# When one atom counts too many electrons

A hydrogen molecule has two electrons. Yet a calculation that treats one atom, A, by Hartree–Fock (HF) and the rest by a cheaper density method (LDA) can count thousands on A. Its orbital may be the small difference between two huge, nearly equal waves, one built on each atom. The whole still holds two electrons, but the correction for A sees one wave without the other.

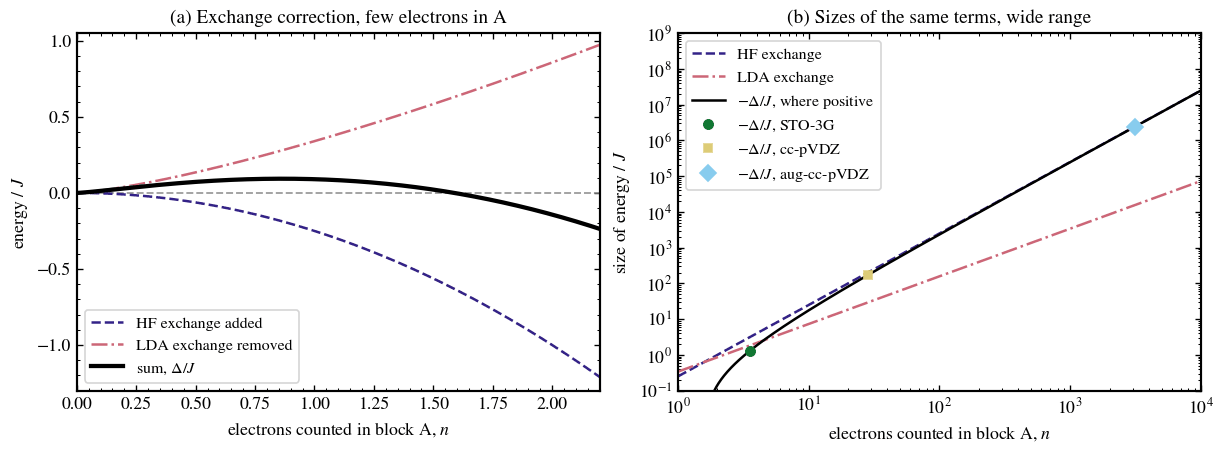

That correction swaps one estimate of the exchange energy for another. The HF estimate pairs A's density with itself, so it grows as $n^2$, where $n$ is the count on A. The LDA estimate grows only as $n^{4/3}$. Their ratio therefore grows as $n^{2/3}$.

Panel (b) shows this at work. Start where the two coloured lines cross, at the lower left, and move three decades to the right: the lines are now two decades apart. Beyond the crossing the swap lowers the energy, and the black curve shows by how much.

How large can $n$ get? If a fraction $d$ of some wave on A cannot be copied by the functions on the other atom, the limit is $n=2/d$. The three markers sit at this limit for three sets of functions. Making such an orbital costs energy too: at the green circle the cost exceeds the gain, while at the other two markers the gain wins and the calculation has a false, far too deep lowest state.

Now try a new set, with $d=0.02$. The limit is $n=100$. Read the black curve there and multiply by $J$, the repulsion of A's normalised wave with itself, about 21 eV for the simple hydrogen function assumed in the curves. You should get roughly 50 keV, against a cost of less than 0.2 keV in all three computed cases.

Two rules carry you further. Halve $d$ again, and the gain roughly quadruples. Make the wave twice as wide at the same $d$, and it halves, because $J$ does.